Dear colleague,

The electron density at any point of a molecule is a sum of contributions from its atomic basins, each of them an integral over one basin of the Laplacian of the density, weighted by −1/(4π) times the inverse distance from that point. This is the source function decomposition. I will build it up for you from four premises and carry it through to the bond midpoint of H₂.

My conventions are these. The density ρ is the number of electrons per unit volume. Lengths are in bohr and densities in electrons per cubic bohr. The symbols r and r′ are position vectors: r is the reference point, at which we want to account for the density, and r′ runs over the places that contribute to it. Under an integral sign the density is taken at r′ and derivatives act on r′. The volume element is dV′ and the area element is dσ′. On the boundary of a region, n is the unit normal pointing out of that region, and ∂ₙ stands for n·∇.

The first premise is that there are finitely many fixed nuclei, and that ρ is positive, continuous everywhere, and twice continuously differentiable away from the nuclei.

The second premise is that near a nucleus the gradient of ρ stays bounded, while |∇²ρ| is no larger than a constant divided by the distance from that nucleus. This admits a cusp.

The third premise is that far from the molecule ρ, |∇ρ| and |∇²ρ| are all bounded by a constant times exp(−κ|r′|), with some κ > 0.

The fourth premise concerns the partition of space. A gradient path is a curve that follows ∇ρ uphill, and the basin of a maximum of ρ is the set of points whose paths end at that maximum. I take it that finitely many basins fill space, apart from a set of zero volume. Their boundaries are piecewise smooth and pass through no nucleus, each smooth piece separates two different basins, and the boundary area inside a large sphere grows no faster than a power of its radius. If a maximum lies away from the nuclei, its basin is counted along with the atomic ones.

No wave function enters these premises. What follows therefore holds for a density that you fit to your data as well as for one that I calculate, provided it satisfies them.

I begin with the inverse distance G = 1/|r − r′|, regarded as a function of r′. Its gradient is

∇G = (r − r′)/|r − r′|³.   (1)

For a function f of the distance t from some centre, the Laplacian is (1/t) d²(tf)/dt². With f = 1/t the product tf is constant, so ∇²G = 0 wherever r′ differs from r. Now differentiate the vector field G∇ρ − ρ∇G by the product rule. The two terms ∇G·∇ρ cancel, and away from r and from the nuclei we are left with

∇·(G∇ρ − ρ∇G) = G∇²ρ − ρ∇²G = G∇²ρ.   (2)

Take a region Ω whose boundary has the regularity asked for in the fourth premise; it need not yet be a basin. The divergence theorem requires a bounded domain on which the field is smooth. I therefore cut Ω off at a large sphere, and remove from it a ball of radius ε around r and around each nucleus. On the trimmed domain the volume integral of G∇²ρ equals the integral of G∂ₙρ − ρ∂ₙG over the whole surface, which is Green's second identity. That surface consists of the true boundary of Ω and three kinds of auxiliary sphere, which I take in turn.

On the large sphere the integrand falls exponentially with the radius, by the third premise, while the area grows as its square. This contribution vanishes as the sphere recedes.

On a small sphere around a nucleus that is not at r, the quantities G, ∇G, ρ and ∇ρ are all bounded, and the area is at most 4πε². This contribution vanishes as ε → 0.

On the small sphere around r we have G = 1/ε. The integral of G∂ₙρ is then at most 4πε times the bound on |∇ρ|, and it vanishes too. The other term survives. The normal that points out of the trimmed domain points into the removed ball, towards r, so (1) gives ∂ₙG = +1/ε². Let χ be the fraction of the small sphere that lies in Ω in the limit ε → 0. It is 1 if r is inside Ω, 0 if r is outside, and 1/2 if r is a smooth point of the boundary. The area in question is 4πχε² to leading order, and since ρ is continuous the integral of −ρ∂ₙG tends to −4πχρ(r).

The volume integral also has a limit. At a small distance t from r or from a nucleus its integrand grows no faster than 1/t, or 1/t² if r sits on a nucleus, and the volume element 4πt² dt makes both integrable. Collecting the pieces, we have

∫ G∇²ρ dV′ = −4πχρ(r) + ∮ (G∂ₙρ − ρ∂ₙG) dσ′.   (3)

Here and below ∫ … dV′ runs over Ω unless I say otherwise, and ∮ runs over its true boundary. If r lies on that boundary, the surface integral means the limit with the part inside the small ball left out.

I now define the source density

q(r′) = −∇²ρ(r′)/(4π),   (4)

and with it the local source L and the source function S of the region:

L(r, r′) = q(r′)/|r − r′|,   S(r, Ω) = ∫ L(r, r′) dV′.   (5)

Thus S has the form of the Coulomb potential of a distribution q confined to Ω. This q is not the electronic charge: it has the dimension of a density divided by a length squared, so that S is a density. Multiplying (3) by −1/(4π) gives

S(r, Ω) = χρ(r) + (1/4π) ∮ (ρ∂ₙG − G∂ₙρ) dσ′.   (6)

Let Ω be all of space. Then there is no boundary, χ = 1, and

ρ(r) = −(1/4π) ∫ ∇²ρ(r′)/|r − r′| dV′, over all space.   (7)

The integral converges absolutely, so it can be split among regions that fill space without overlapping. Choosing the basins for these regions, we obtain the decomposition:

ρ(r) = Σ S(r, Ω), summed over all basins Ω.   (8)

I call S(r, Ω)/ρ(r) the share of the basin Ω at the point r. By (8) the shares add up to one at every point.

The sign of the local source is the sign of −∇²ρ(r′), wherever you put the reference point, because the distance in (5) is positive. To see what this sign means, average the Taylor expansion of ρ over a sphere of small radius ε centred on a point r′ away from the nuclei. The linear terms average to zero, and the average is ρ(r′) + ε²∇²ρ(r′)/6 to second order. A place with positive q therefore has a higher density than its immediate surroundings have on average, and it adds to the density at every reference point. A place with negative q subtracts from it.

So far any partition would have served. The basins have the further property that no gradient flux passes through their boundaries. Suppose that ∂ₙρ were different from zero at a smooth boundary point. By continuity it would keep its sign on a small patch, and gradient paths would cross that patch from one basin into another. But all the points of one path lead to the same maximum and belong to the same basin. This contradiction shows that

∂ₙρ = 0 on the boundary of a basin.   (9)

Apply the divergence theorem to ∇ρ itself, with the same trimming as before. The auxiliary spheres contribute nothing in the limit, and the total source Q of a basin is

Q = ∫ q dV′ = −(1/4π) ∮ ∂ₙρ dσ′ = 0.   (10)

Each S in (8) is therefore the potential of a neutral distribution: within a basin the positive and negative parts of q balance.

Condition (9) also removes the last term of (6). Inserting (1) into the term that remains gives, for a basin,

S(r, Ω) = χρ(r) + (1/4π) ∮ ρ(r′) n·(r − r′)/|r − r′|³ dσ′.   (11)

This has a consequence for how you read a source contribution. At a point outside the basin χ = 0, so the contribution is fixed by the shape of the boundary and by the density on it. Two densities that have a basin of the same shape, and agree on its boundary, give the same S at every outside point, however much they differ in the interior.

Next I let the reference point move far away. A basin may reach to infinity, so the multipole expansion needs some care. Put the origin near the nuclei and divide the basin into a near part, |r′| ≤ |r|/2, and a far part, the rest. In the near part the expansion of the inverse distance in Legendre polynomials converges and gives

1/|r − r′| = 1/|r| + r·r′/|r|³ + remainder.   (12)

The Legendre polynomials are at most 1 in magnitude, so the remainder is bounded by a geometric series with first term |r′|²/|r|³ and ratio at most 1/2. Its magnitude is thus at most 2|r′|²/|r|³. The integral of |r′|²|q| is finite by the second and third premises, and the remainder contributes a term of order 1/|r|³ to S.

In the far part q is exponentially small in |r|, and the singularity of G is integrable, so that part contributes an exponentially small amount. For the same reason, extending the integrals of the first two terms of (12) to the whole basin changes them by exponentially small amounts. Hence

S(r, Ω) = Q/|r| + p·r/|r|³ + O(1/|r|³),   with p = ∫ r′ q(r′) dV′.   (13)

By (10) the first term is absent. The source function of a basin decays at least as fast as the inverse square of the distance. If you integrate instead over a region whose boundary carries a net flux of ∇ρ, then Q is not zero and the contribution decays as the inverse first power.

The dipole p can also be moved to the boundary. For the Cartesian coordinate z′ we have ∇²z′ = 0, so that ∇·(z′∇ρ − ρ∇z′) = z′∇²ρ, just as in (2). On integrating over the basin, the term z′∂ₙρ drops out by (9), and ∂ₙz′ is the z component of n. The other two coordinates behave alike, and with the factor −1/(4π) from (4) we find

p = (1/4π) ∮ ρ(r′) n dσ′.   (14)

Every piece of boundary belongs to two basins, with opposite normals, so the dipoles of all the basins add up to zero. Their inverse-square tails cancel in (8), as they must for a sum that decays exponentially. A single basin with p ≠ 0 keeps its tail, however. Its share then grows without bound along directions with p·r > 0, and falls without bound along directions with p·r < 0. You cannot treat the shares as probabilities: they add up to one, but they need not lie between zero and one.

The sign pattern of the local source can be worked out in full for one electron in the 1s orbital of a nucleus of charge number Z. With t the distance from the nucleus,

ρ(t) = (Z³/π) exp(−2Zt).   (15)

Every gradient path runs radially to the nucleus, so there is one basin, which is all of space. Since dρ/dt = −2Zρ and d²ρ/dt² = 4Z²ρ,

∇²ρ = d²ρ/dt² + (2/t) dρ/dt = 4Z(Z − 1/t)ρ.   (16)

This meets the second and third premises. With the nucleus at the origin, the local source is

L(r, r′) = (Z/π)(1/|r′| − Z) ρ(r′)/|r − r′|.   (17)

Every factor except the bracket is positive. The local source is therefore positive only for |r′| < 1/Z, that is, within one bohr divided by Z. It vanishes on that sphere and is negative everywhere outside it. The divergence theorem gives the source enclosed by a sphere of radius t as

Q(t) = −t² dρ/dt = 2Zt²ρ(t).   (18)

This rises from zero to its maximum 2Z² exp(−2)/π at t = 1/Z and then returns to zero at infinity, in agreement with (10).

We can now check (7) by direct integration. Put the reference point at a distance u from the nucleus. By the shell theorem, a uniform spherical shell inside that distance acts as if its source were at the centre, so the inner shells together give Q(u)/u = 2Zuρ(u). A shell of radius t > u gives its source divided by t, which is 4πtq dt. By the radial form of the Laplacian, 4πtq = −d²(tρ)/dt². The outer shells thus add up to d(tρ)/dt taken at t = u, which is (1 − 2Zu)ρ(u). The two parts sum to ρ(u), as claimed. Here the basin has no boundary, p vanishes, and S decays exponentially, faster than the general bound requires.

If the reference point is the nucleus, the same integration shows that the shells beyond a radius t contribute (1 − 2Zt)ρ(t). At t = 1/Z this is −exp(−2)ρ(0). The positive inner region therefore supplies [1 + exp(−2)]ρ(0), more than the whole density at the nucleus, and the negative outer region takes the excess away.

For H₂ I use a model density. Put nucleus A at z = −R/2 and nucleus B at z = +R/2 on the z axis, call the midpoint M, and let r₁ and r₂ be the distances from A and B. Take the normalised 1s functions a = √(ζ³/π) exp(−ζr₁) and b = √(ζ³/π) exp(−ζr₂), with overlap integral Δ. The separation R and the exponent ζ are assumed parameters of the model. Two electrons occupy the bonding orbital (a + b)/√[2(1 + Δ)], so that

ρ = (a + b)²/(1 + Δ).   (19)

This density is built from exponentials of the same kind as (15) and satisfies the first three premises.

To find its basins, note that ρ increases with a + b, so the two have the same gradient paths. Let s be the distance from the axis. The derivative of a + b with respect to s is −ζs(a/r₁ + b/r₂), which is negative off the axis, so any stationary point lies on the axis. Beyond the nuclei a + b is proportional to exp(−ζ|z|) along the axis and has no stationary point. Between them it is proportional to cosh ζz, with its minimum at M. So M is the one stationary point, and the maxima are the two cusps at the nuclei.

By mirror symmetry ∂ρ/∂z vanishes on the plane z = 0. Paths that start in this plane stay in it, and since paths do not cross one another, no other path crosses it. A path that starts at z < 0 climbs in density, so it stays in a bounded region and must approach a nucleus or a stationary point. It cannot approach M: there ∂²ρ/∂z² is positive, so nearby ∂ρ/∂z has the sign of z and drives the path away from the plane. It therefore ends at nucleus A. The basin A is the half-space z < 0, the basin B is the half-space z > 0, and the fourth premise is met.

On the boundary of A the normal points along +z and z′ = 0, so n·(r − r′) is simply z, the coordinate of the reference point. Equation (11) becomes

S(r, A) = χρ(r) + (z/4π) ∫ ρ(r′)/|r − r′|³ dσ′, over the plane.   (20)

For a reference point in the plane, the factor z is zero before the limit ε → 0 is taken, so the surface term vanishes, while χ = 1/2. The same is true for B. Therefore

S(r, A) = S(r, B) = ρ(r)/2 for every r in the plane z = 0,   (21)

and in particular at the bond midpoint. Symmetry gives the same answer independently: reflection in the plane exchanges the basins and leaves both q and the distance to r unchanged, so the two contributions are equal, and by (8) they add up to ρ(r).

Neither R nor ζ appears in this share. Moreover, the sum a² + b² of two undistorted atomic densities has the form of a + b with 2ζ in place of ζ, so it has the same basins and obeys (21) as well. A share of one half at the midpoint thus cannot tell you whether the density is that of the bonding orbital or that of two superposed atoms.

Off the plane the surface term in (20) no longer vanishes. For z > 0 the reference point lies outside A, and (20) together with (8) gives

S(r, A) = T,   S(r, B) = ρ(r) − T,   T = (z/4π) ∫ ρ(r′)/|r − r′|³ dσ′.   (22)

For z < 0 the atoms exchange roles and |z| replaces z. The quantity z dσ′/|r − r′|³ is the solid angle that the area element subtends at r, and the whole plane subtends 2π. So T is half the average of the density on the plane, weighted by solid angle. The atom on the far side of the plane makes a positive contribution at every such point.

To evaluate these integrals I use the spheroidal coordinates λ = (r₁ + r₂)/R and μ = (r₁ − r₂)/R, with λ ≥ 1 and −1 ≤ μ ≤ 1. Basin A is μ < 0, and M has λ = 1 and μ = 0. In these coordinates z = Rλμ/2 and s² = (R²/4)(λ² − 1)(1 − μ²), so the distance from M is (R/2)√(λ² + μ² − 1). After integration over the angle about the axis, the volume element is

dV′ = (πR³/4)(λ² − μ²) dλ dμ.   (23)

Write w = ζR. The product ab equals (ζ³/π) exp(−wλ), and integrating first over μ gives

Δ = (w³/4) ∫₁^∞ (2λ² − 2/3) exp(−wλ) dλ = (1 + w + w²/3) exp(−w).   (24)

The sum a + b equals 2√(ζ³/π) exp(−wλ/2) cosh(wμ/2). Squaring it turns (19) into

ρ = C exp(−wλ)(1 + cosh wμ),   C = 2ζ³/[π(1 + Δ)],   (25)

so that ρ(M) = 2C exp(−w).

For an axially symmetric function the Laplacian is 4/[R²(λ² − μ²)] times the sum of ∂/∂λ[(λ² − 1) ∂ρ/∂λ] and ∂/∂μ[(1 − μ²) ∂ρ/∂μ]. Carrying out the derivatives on (25), I get

∇²ρ = 4C exp(−wλ) K/[R²(λ² − μ²)],
K = [w²(λ² − 1) − 2wλ](1 + cosh wμ) + w²(1 − μ²) cosh wμ − 2wμ sinh wμ.   (26)

At the midpoint K = w² − 4w, and hence

∇²ρ(M) = 2ζ²(1 − 4/w) ρ(M).   (27)

The neighbourhood of the midpoint is a positive source for w < 4 and a negative one for w > 4, while each atom's share at M stays at one half.

Combining (4), (23) and (26) gives q dV′ = −(RC/4) exp(−wλ) K dλ dμ. Dividing by the distance from M, we can write the defining volume integral (5) as

S(M, A) = −(C/2) ∬ exp(−wλ) K/√(λ² + μ² − 1) dλ dμ,   (28)

with λ from 1 to ∞ and μ from −1 to 0. The substitution μ = −m, λ² = 1 + x² + 2mx turns the square root into x + m, and dλ divided by that root into dx/λ. The integrand is then smooth for x ≥ 0 and 0 ≤ m ≤ 1, and can be integrated numerically. For a reference point at nucleus B, the distance is r₂ = R(λ − μ)/2, so λ − μ replaces the square root in (28). These volume integrals make no use of Green's identity, and so they provide a check on (21) and (22).

For the surface integral in (22), take the reference point on the axis at z = hR/2, with h > 0. On the plane we have ρ = 2C exp(−wλ), dσ′ = (πR²/2)λ dλ and |r − r′| = (R/2)√(λ² − 1 + h²). Therefore

T = Ch ∫₁^∞ λ exp(−wλ)/(λ² − 1 + h²)^(3/2) dλ.   (29)

With v = h/√(λ² − 1 + h²) as the variable this becomes C ∫₀¹ exp[−w√(1 − h² + h²/v²)] dv. As h → 0 it tends to C exp(−w) = ρ(M)/2, so S passes continuously through its midpoint value even though χ jumps there. Finally, the same area element in (14) shows that the dipole of basin A points along +z and has the magnitude

|p| = (CR²/4) ∫₁^∞ λ exp(−wλ) dλ = C(1 + w) exp(−w)/(4ζ²).   (30)

For large h, (29) approaches |p|/z², in agreement with (13). Since this dipole is not zero, the inverse square in the general bound cannot be replaced by a higher power.

For the numerical illustration I assume R = 1.4 bohr and ζ = 1.2 per bohr, so all the numbers below are those of the model. They give w = 1.68, Δ = 0.6748 and C = 0.6568 bohr⁻³. The density at the midpoint is

ρ(M) = 0.24483 bohr⁻³,

or 1.65 electrons per cubic ångström. By (27) the Laplacian there is −0.974 bohr⁻⁵, so the neighbourhood of the midpoint is a positive source. Numerical integration of (28) over the half-space of atom A gives

S(M, A) = 0.12242 bohr⁻³,

which is 50.0 percent of ρ(M), as (21) demands. Atom B supplies the other half.

To show you how the balance shifts on leaving the midpoint, I move the reference point along the axis through B, using (25) for the density and (22) with (29) for the contributions. All densities are in bohr⁻³.

At z = R/4: ρ = 0.291, S(r, A) = 0.0631, S(r, B) = 0.227; the share of A is 21.7 percent.

At z = R/2: ρ = 0.462, S(r, A) = 0.0376, S(r, B) = 0.425; the share of A is 8.1 percent.

At z = R: ρ = 0.0861, S(r, A) = 0.0171, S(r, B) = 0.0690; the share of A is 19.9 percent.

At z = 2R: ρ = 0.00299, S(r, A) = 0.00596, S(r, B) = −0.00297; the share of A is 199.1 percent.

The second of these points is nucleus B, where the volume integral over basin A gives 0.0376 bohr⁻³, the same as the surface integral. At the last point A contributes more than the whole density, and the contribution of B is negative inside its own basin. Farther out, at z = 20R, the product z²S(r, A) is 0.0568 bohr⁻¹, within one percent of the limit |p| = 0.0570 bohr⁻¹ from (30). In this model, then, the share of atom A is 50.0 percent at the bond midpoint, drops to 8.1 percent at the other nucleus, and grows without bound far beyond it, where an inverse-square contribution is divided by an exponentially small density.

The plot below follows the shares of both basins along the axis from the midpoint to z = 2R, calculated from (22), (25) and (29) with R = 1.4 bohr and ζ = 1.2 per bohr. They start at one half each, and the share of A has its minimum in a cusp at nucleus B. Between z = R and z = 2R you can see both leave the interval from zero to one: where the share of A rises above the whole density, that of B turns negative, so that their sum remains one.

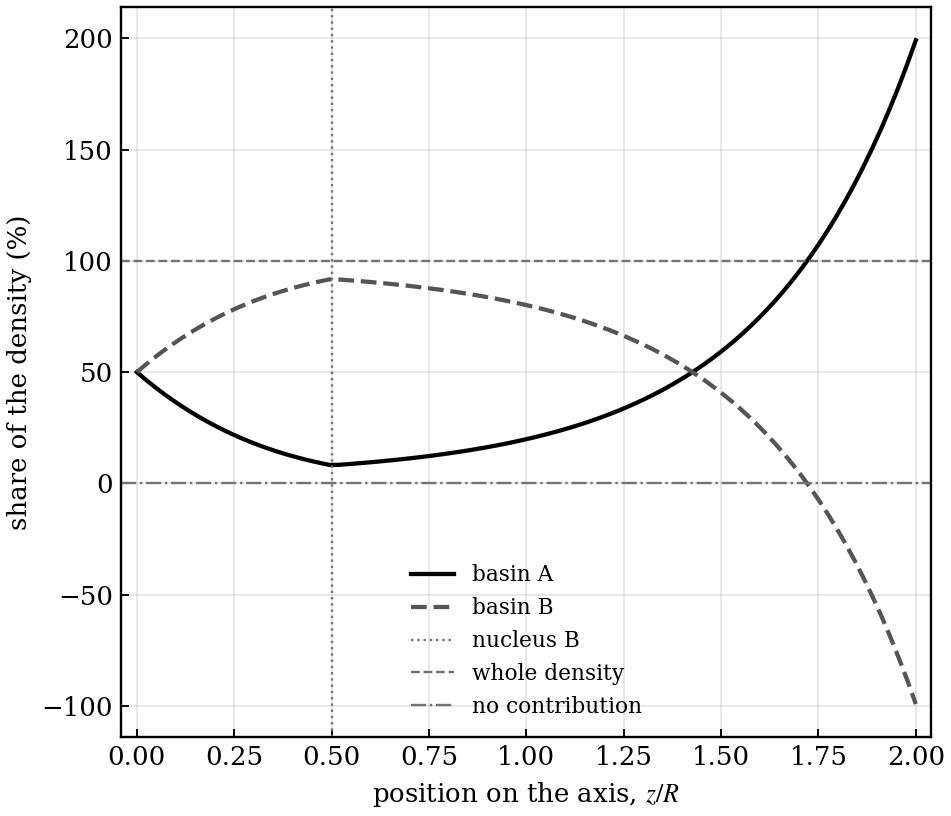

